\section*{Threshold voltages of a GaN fin, read backwards}

\textbf{Model.} An n-type fin occupies $-w/2<x<w/2$, with equal gates on both sidewalls. Current flows along the $c$ axis, $x$ is normal to it. Premises:
\begin{itemize}
\item one-dimensional electrostatics, small drain bias, source potential zero;
\item uniform, fully ionised doping $N$; no mobile charge in the depleted region;
\item $C_{\rm ox}$ is the insulator capacitance per area of one sidewall;
\item the flat-band voltage $V_{\rm FB}$ includes any fixed interface charge and does not depend on $w$.
\end{itemize}
The threshold $V_T$ is the gate voltage at which the two depletion edges meet at $x=0$. With $q>0$ the elementary charge,
\begin{equation}
\phi''=-\frac{qN}{\varepsilon_s},\quad \phi(0)=\phi'(0)=0
\;\Rightarrow\; \phi(w/2)=-\frac{qNw^2}{8\varepsilon_s}.
\end{equation}
Each gate balances the donor charge $qNw/2$ of its half, so the insulator drop is $-qNw/(2C_{\rm ox})$. Adding both drops to $V_{\rm FB}$,
\begin{equation}
V_T=V_{\rm FB}-\frac{qNw^2}{8\varepsilon_s}-\frac{qNw}{2C_{\rm ox}}.
\label{vt}
\end{equation}
The fin is normally off when $V_T>0$, that is, when $V_{\rm FB}$ exceeds the sum of the two subtracted terms. That sum grows with $w$ and $N$.

\section*{Problem}
Three fins differ in width alone. The readings are made for the exercise and rounded to the millivolt:

\begin{center}
\begin{tabular}{lccc}
$w$ (nm) & $100$ & $200$ & $300$\\
$V_T$ (V) & $0.759$ & $0.155$ & $-0.810$
\end{tabular}
\end{center}

Each voltage has an independent standard error $\sigma=1$ mV, rounding included. The HfO$_2$ film is $t=15$ nm thick and is treated as planar. The relative permittivity of the fin normal to $c$ is assumed to be $10$. Widths, $t$ and $\varepsilon_s$ are first taken as exact. Find $V_{\rm FB}$, $N$, $C_{\rm ox}$ and the film's relative permittivity $\kappa$, with standard errors.

\section*{Solution}
Let $d$ be the smallest width and $V_j$ the threshold at $w=jd$. Define
\begin{equation}
A=\frac{qNd}{2C_{\rm ox}},\qquad B=\frac{qNd^2}{8\varepsilon_s}.
\end{equation}
Then \eqref{vt} reads $V_j=V_{\rm FB}-jA-j^2B$. Solving for $j=1,2,3$,
\begin{equation}
\begin{aligned}
V_{\rm FB}&=3V_1-3V_2+V_3,\\
A&=\tfrac12(5V_1-8V_2+3V_3),\\
B&=\tfrac12(-V_1+2V_2-V_3).
\end{aligned}
\end{equation}
The data give $A=62.5$ mV and $B=180$ mV. The parameters follow from
\begin{equation}
N=\frac{8\varepsilon_sB}{qd^2},\qquad
C_{\rm ox}=\frac{4\varepsilon_sB}{dA},\qquad
\kappa=\frac{C_{\rm ox}t}{\varepsilon_0}.
\end{equation}

\textbf{Errors.} Squaring and adding the coefficients of the $V_j$ gives
\begin{equation}
\sigma_{V_{\rm FB}}^2=19\sigma^2,\quad
\sigma_A^2=\tfrac{49}{2}\sigma^2,\quad
\sigma_B^2=\tfrac32\sigma^2,\quad
\mathrm{cov}(A,B)=-6\sigma^2.
\end{equation}
To first order, $\delta N/N=\delta B/B$ and $\delta C_{\rm ox}/C_{\rm ox}=\delta B/B-\delta A/A$. Hence
\begin{equation}
\begin{aligned}
\left(\frac{\sigma_N}{N}\right)^2&=\frac{3\sigma^2}{2B^2},\\
\left(\frac{\sigma_C}{C_{\rm ox}}\right)^2&=\sigma^2\left(\frac{3}{2B^2}+\frac{49}{2A^2}+\frac{12}{AB}\right).
\end{aligned}
\end{equation}
The negative covariance makes the last term positive: errors in $A$ and $B$ reinforce each other in the ratio $B/A$.

\textbf{Results for the model fin.}
\begin{itemize}
\item $V_{\rm FB}=1.00$ V, standard error $4.4$ mV.
\item $N=7.98 \times 10^{16}$ cm$^{-3}$, relative error $0.68$\,\%.
\item $C_{\rm ox}=1.02$ $\mu$F/cm$^2$, relative error $8.6$\,\%.
\item $\kappa=17.3$, with the same relative error as $C_{\rm ox}$.
\end{itemize}
If $\varepsilon_s$ is changed by a factor $1+\eta$, then $N$, $C_{\rm ox}$ and $\kappa$ change by that factor, while $V_{\rm FB}$ stays fixed. The $200$ nm fin is normally off; the $300$ nm fin is normally on.

The plot below shows $V_T$ from \eqref{vt} against $w$, with and without the insulator term, for $V_{\rm FB}$, $N$ and $C_{\rm ox}$ fixed at the values just found. The full curve passes through the three readings, as three parameters allow, and crosses zero at $w=219$ nm. The gap between the curves is the insulator drop, which at all three widths is smaller than the drop in the fin.

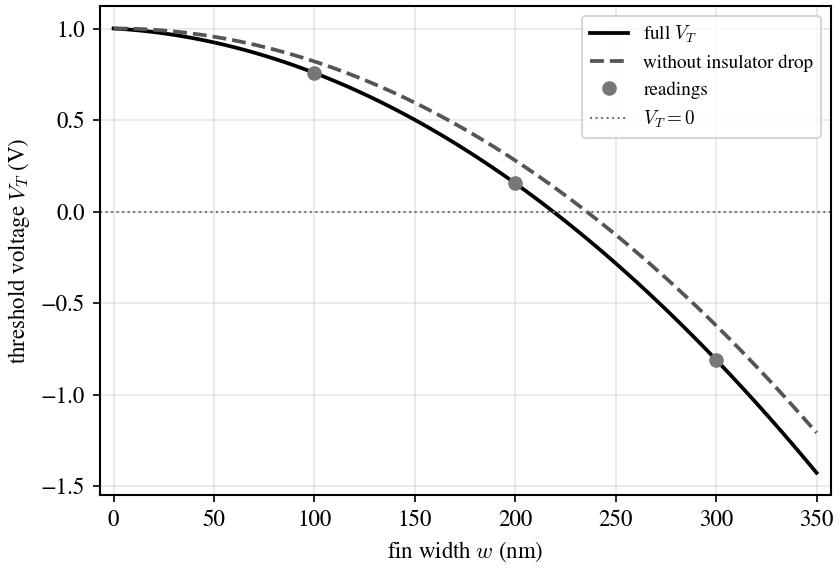

